# Choosing the next run to find the excitation energy

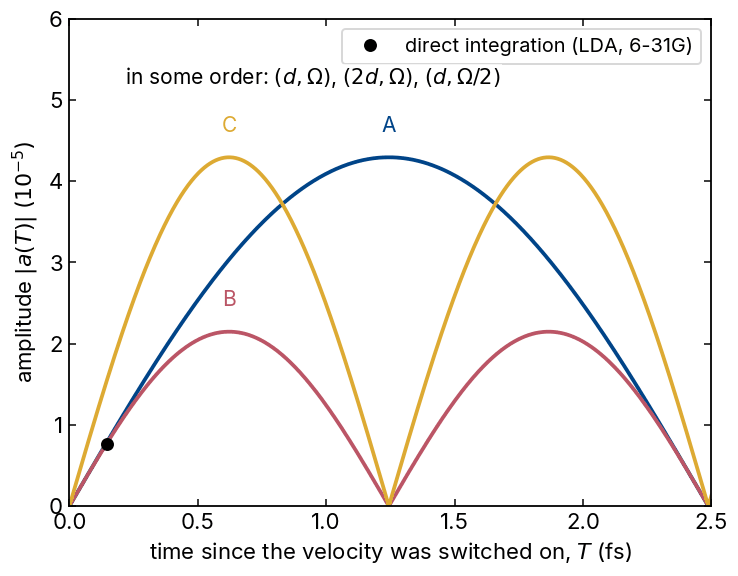

**Q:** The black point comes from a simulation of LiH with its H nucleus suddenly set moving. Can I get the excitation energy $\Omega$ from it?

**A:** Not from that point's height alone, but one longer run would decide it. The curves follow

$$|a(T)|=\frac{2\hbar V|d|}{\Omega}\left|\sin\frac{\Omega T}{2\hbar}\right|,$$

where $a$ is the excited-state amplitude, $V$ the nuclear speed and $d$ the coupling between the two states.

At short times this becomes $V|d|T$, and $\Omega$ drops out. So the point rules out the curve with the doubled coupling, but two candidates still pass through it: same $d$, different $\Omega$.

**Plan:** keep $V$ the same and continue the run until red curve B first returns to zero. Read that time, $T_0$, off the axis. Blue curve A is then at its maximum, so even a rough amplitude decides. Don't test only at $2T_0$, where both candidates vanish.

If the amplitude does vanish at $T_0$, the sine has completed half a cycle, so $\Omega=h/T_0$. Your reading should give about 3.3 eV. If the amplitude is at its peak instead, $\Omega$ is half that.

At $V=547$ m/s the nucleus moves less than 1 pm by then, so treating $d$ and $\Omega$ as constant is reasonable.